\section*{Largest cluster from a point charge diffusing to an absorbing surface}

\textbf{Conventions for all problems.} The semiconductor fills the half-space $\zeta>0$, and its surface is the plane $\zeta=0$. At time $t=0$ an ionising particle leaves mobile carriers of total charge magnitude $Q$ at one point, at depth $z$. The carriers move by diffusion with a constant diffusivity $D$; there is no electric field and no recombination. The whole surface absorbs every carrier that reaches it. Each memory cell has area $A_{\rm cell}$ and one collecting patch of area $A$ in the surface. Charge that arrives outside the patches is removed without effect on a cell. A cell is upset if the total charge collected by its patch, summed over all times, exceeds the critical charge $Q_c$. The lateral distance from the point directly above the charge is $r$, and $R=\sqrt{r^2+z^2}$.

\subsection*{Problem 1. Current density at the surface}

Find the charge density $n(x,y,\zeta,t)$ of the carriers and the current density that enters the surface at lateral distance $r$.

\textbf{Solution.} The density obeys
\begin{equation}
\frac{\partial n}{\partial t}=D\nabla^2 n,\qquad n(x,y,0,t)=0,
\end{equation}
where the second condition expresses full absorption. In an unbounded medium, a point charge spreads as a Gaussian. Subtracting an equal Gaussian centred at the mirror point $\zeta=-z$ gives
\begin{equation}
n=\frac{Q}{(4\pi Dt)^{3/2}}\left[e^{-\{r^2+(\zeta-z)^2\}/4Dt}-e^{-\{r^2+(\zeta+z)^2\}/4Dt}\right].
\end{equation}
Both terms solve the diffusion equation. They cancel at $\zeta=0$. As $t\to0$ the first term becomes the point charge at depth $z$, while the second tends to zero everywhere inside the half-space. All conditions are therefore met.

The coordinate $\zeta$ increases into the material, so the current density towards the surface is $j=D\,\partial n/\partial\zeta$ at $\zeta=0$. Each of the two terms contributes $z/(2Dt)$ times the common exponential to the derivative. Hence
\begin{equation}
j(r,t)=\frac{Q}{(4\pi Dt)^{3/2}}\,\frac{z}{t}\,e^{-R^2/4Dt}.
\end{equation}

\subsection*{Problem 2. Total charge collected per unit area}

Integrate the current density over all times. Show that the result does not depend on $D$ and that the surface receives the whole charge $Q$.

\textbf{Solution.} Put $u=R^2/(4Dt)$. Then
\begin{equation}
t^{-5/2}\,dt=-\left(\frac{4D}{R^2}\right)^{3/2}u^{1/2}\,du ,
\end{equation}
and the limits $t=0$ and $t=\infty$ become $u=\infty$ and $u=0$. The collected charge per unit area is
\begin{equation}
\sigma(r)=\int_0^\infty j\,dt
=\frac{Qz}{\pi^{3/2}R^3}\int_0^\infty u^{1/2}e^{-u}\,du .
\end{equation}
The last integral is $\Gamma(3/2)=\sqrt{\pi}/2$, so
\begin{equation}
\sigma(r)=\frac{Qz}{2\pi(r^2+z^2)^{3/2}} .
\end{equation}
The diffusivity has dropped out: it sets the time of arrival but not the final distribution of the charge. Integration over the plane gives
\begin{equation}
\int_0^\infty \sigma\,2\pi r\,dr
=Qz\left[-\frac{1}{\sqrt{r^2+z^2}}\right]_0^\infty=Q ,
\end{equation}
as conservation of charge requires.

\subsection*{Problem 3. Upset disc and mean number of upset cells}

Take the patch to be so small that its charge is $q=A\sigma$, with $\sigma$ evaluated at the patch centre. Find the region in which a patch collects more than $Q_c$. Then find the number of upset cells, averaged over the lateral position of the strike relative to a periodic cell array.

\textbf{Solution.} Define the area
\begin{equation}
K=\frac{QA}{2\pi Q_c}.
\end{equation}
The condition $A\sigma>Q_c$ reads $Kz>(r^2+z^2)^{3/2}$. Both sides are positive, so it is equivalent to
\begin{equation}
r^2<r_c^2,\qquad r_c^2=(Kz)^{2/3}-z^2 .
\end{equation}
The region is a disc of radius $r_c$. It exists if $z<\sqrt K$; from a greater depth no cell is upset.

Let the patch centres be at the lattice points $\mathbf R_j$, and let the strike be at lateral position $\mathbf d$, uniformly distributed over one cell. Let $\chi(\mathbf v)$ be 1 if $\mathbf v$ lies in the disc and 0 otherwise. The mean number of upset cells is
\begin{equation}
N=\frac{1}{A_{\rm cell}}\sum_j\int_{\rm cell}\chi(\mathbf R_j-\mathbf d)\,d^2d .
\end{equation}
As $j$ runs over the lattice, the vectors $\mathbf R_j-\mathbf d$ cover the plane once. The sum of integrals is therefore the area of the disc:
\begin{equation}
N(z)=\frac{\pi r_c^2}{A_{\rm cell}}
=\frac{\pi}{A_{\rm cell}}\left[(Kz)^{2/3}-z^2\right].
\end{equation}
This is a mean over strike positions. The whole number of cells upset by one particular strike can lie above or below it.

\subsection*{Problem 4. The depth that gives the largest cluster}

Maximise $N(z)$ over the depth at fixed $Q$, $Q_c$, $A$ and $A_{\rm cell}$.

\textbf{Solution.} Both $z^{2/3}$ and $-z^2$ are concave for $z>0$, so a stationary point of $N$ is its single maximum. Setting the derivative to zero,
\begin{equation}
\frac23K^{2/3}z^{-1/3}=2z
\quad\Longrightarrow\quad z^{4/3}=\frac{K^{2/3}}{3},
\end{equation}
gives the depth
\begin{equation}
z_*=3^{-3/4}\sqrt K=3^{-3/4}\sqrt{\frac{QA}{2\pi Q_c}} .
\end{equation}
From $K=3^{3/2}z_*^2$ it follows that $(Kz_*)^{2/3}=3z_*^2$. The largest disc therefore has
\begin{equation}
r_*^2=3z_*^2-z_*^2=2z_*^2=\frac{2K}{3\sqrt3},
\end{equation}
and the mean number of upset cells obeys
\begin{equation}
N\le N_{\max}=\frac{\pi r_*^2}{A_{\rm cell}}
=\frac{QA}{3\sqrt3\,Q_cA_{\rm cell}} .
\end{equation}
The bound is proportional to the deposited charge and to the fraction $A/A_{\rm cell}$ of the surface that collects. The optimum depth grows as the square root of $Q$.

With $\xi=z/z_*$, the mean number at any depth is
\begin{equation}
\frac{N}{N_{\max}}=\frac{3\xi^{2/3}-\xi^2}{2},\qquad 0<\xi<3^{3/4}.
\end{equation}
A shallow charge gives a small disc because its charge is concentrated near $r=0$. A deep charge gives a small disc because its charge is spread too thinly to reach the threshold.

The relative mean number of upset cells, $N/N_{\max}$, is plotted against the scaled depth $\xi=z/z_*$ in the small-patch formula, with $Q$, $Q_c$, $A$ and $A_{\rm cell}$ held fixed. It rises steeply from zero for shallow charges, reaches its single maximum at $\xi=1$, and returns to zero at $\xi=3^{3/4}$.

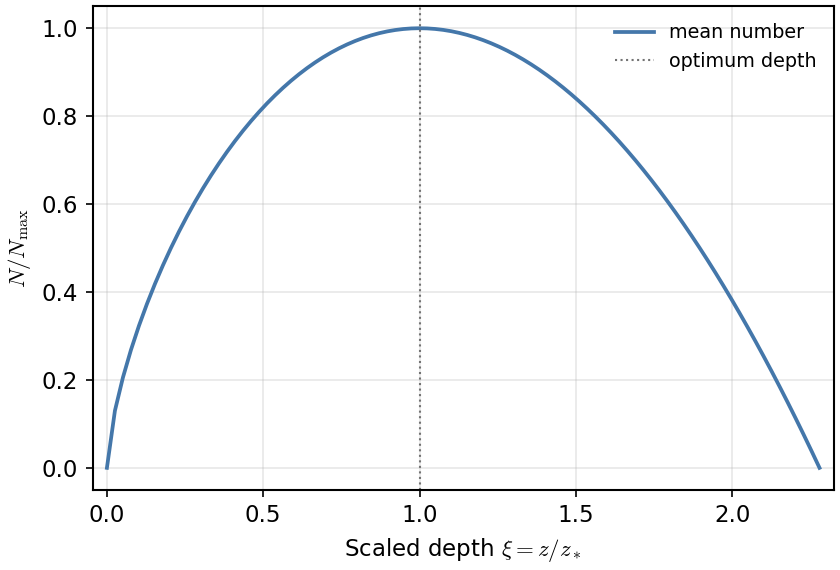

\subsection*{Problem 5. Correction for the finite size of the patch}

Let the patch be a square of side $s$, so that $A=s^2$. Find the charge on it without the small-patch premise, and find the leading correction to $N_{\max}$.

\textbf{Solution.} Define
\begin{equation}
G(x,y)=\arctan\frac{xy}{z\sqrt{x^2+y^2+z^2}},\qquad
\frac{\partial^2G}{\partial x\,\partial y}=\frac{z}{(x^2+y^2+z^2)^{3/2}} .
\end{equation}
The charge on a rectangle $x_1<x<x_2$, $y_1<y<y_2$ is therefore
\begin{equation}
q=\frac{Q}{2\pi}\left[G(x_2,y_2)-G(x_1,y_2)-G(x_2,y_1)+G(x_1,y_1)\right].
\end{equation}

For the leading correction, expand $\sigma$ about the centre of the square. The linear terms and the mixed quadratic term average to zero, and the mean square displacement along each side is $s^2/12$. Thus
\begin{equation}
q=A\sigma(1+\delta),\qquad
\delta=\frac{s^2}{24}\,\frac{\nabla^2\sigma}{\sigma}
=\frac{s^2}{24}\,\frac{9r^2-6z^2}{(r^2+z^2)^2},
\end{equation}
up to terms of order $s^4$; here $\nabla^2$ acts on the two surface coordinates. At the edge of the largest disc $r^2=2z_*^2$, and
\begin{equation}
\delta_*=\frac{A}{18z_*^2}=\frac{\pi}{\sqrt3}\,\frac{Q_c}{Q}.
\end{equation}
At the threshold, $R^3$ rises by the factor $1+\delta_*$, so $R^2$ rises by the factor $1+2\delta_*/3$. Since $R^2=3z_*^2$, the change of $r^2$ is $2z_*^2\delta_*=r_*^2\delta_*$. The disc area thus rises by the fraction $\delta_*$. The optimum depth also shifts, but $dN/dz=0$ at $z_*$, so this shift changes the maximum in second order. To first order in $Q_c/Q$,
\begin{equation}
N_{\max}=\frac{QA}{3\sqrt3\,Q_cA_{\rm cell}}+\frac{\pi A}{9A_{\rm cell}} .
\end{equation}
The small-patch result is therefore the leading term for $Q\gg Q_c$.

\subsection*{Problem 6. Application to a 40 nm SRAM}

A model of a 40 nm SRAM has a critical charge of 0.5 fC. Assume a deposited charge of 100 fC, square cells of assumed side $p=$ 550 nm, and square collecting patches of assumed side $s=$ 170 nm, with sides parallel to those of the cells. Find the worst depth, the largest mean number of upset cells, and the largest whole number that a single strike can upset.

\textbf{Solution.} Here $A=s^2$ and $A_{\rm cell}=p^2$. The formulas of Problem 4 give
\begin{itemize}
\item worst depth $z_*$: 421 nm;
\item radius $r_*=\sqrt2\,z_*$ of the largest disc: 595 nm;
\item largest mean number $N_{\max}$: 3.68 cells;
\item depth $\sqrt K$ beyond which no cell is upset: 959 nm.
\end{itemize}
By Problem 5, the finite patch raises $N_{\max}$ by 0.91 percent to first order. The small-patch formula gives these mean numbers at other depths:

\begin{center}
\begin{tabular}{cc}
Depth (nm) & Mean number of upset cells \\ \hline
300 & 3.47 \\
421 & 3.68 \\
600 & 3.25 \\
900 & 0.745
\end{tabular}
\end{center}

\textbf{Largest whole number.} In the small-patch formula, a strike upsets the cells whose patch centres lie in a disc of radius at most $r_*$. Here $r_*^2/p^2=$ 1.17, which is less than $5/4$. Two upset cells are therefore less than $\sqrt5\,p$ apart. Measure positions in units of $p$, so that the centres have integer coordinates and the squared distance between any two upset cells is at most 4.

Sort the centres into four classes by the parity of their two coordinates. Two different centres of the same class differ by even numbers in both coordinates, so they must be exactly 2 apart along one axis.
\begin{itemize}
\item If no class holds two upset cells, there are at most four upset cells.
\item If one class holds two, place them at $(0,0)$ and $(2,0)$; the other orientation follows by exchange of the axes. Any further upset cell must be within distance 2 of both. The integer points that satisfy this are $(1,0)$, $(1,1)$ and $(1,-1)$. There are then at most five upset cells.
\end{itemize}
Hence no strike upsets more than five cells.

\textbf{A strike that reaches five.} Place the charge at depth $z_*$ directly below the centre of one patch. The small-patch charge at distance $r$ is
\begin{equation}
q=3\sqrt3\,Q_c\left(1+\frac{r^2}{z_*^2}\right)^{-3/2}.
\end{equation}
The table compares it with the rectangle formula of Problem 5.

\begin{center}
\begin{tabular}{lcc}
Cell & Small patch (fC) & Rectangle formula (fC) \\ \hline
Struck cell, $r=0$ & 2.60 & 2.50 \\
Four side neighbours, $r=p$ & 0.583 & 0.588 \\
Four corner neighbours, $r=\sqrt2\,p$ & 0.280 & 0.282
\end{tabular}
\end{center}

Both formulas put the struck cell and its four side neighbours above 0.5 fC and the corner neighbours below it. Every point of any other patch is at least $2p-s/2$ from the centre. Since $\sigma$ falls with distance, such a patch collects at most $A\sigma(2p-s/2)=$ 0.146 fC, which is also below the threshold.

\textbf{Answer.} For the assumed charge and geometry, the mean cluster size is at most 3.68 cells in the small-patch formula, reached at a depth of 421 nm. The largest cluster from a single strike has five cells: the struck cell and its four side neighbours.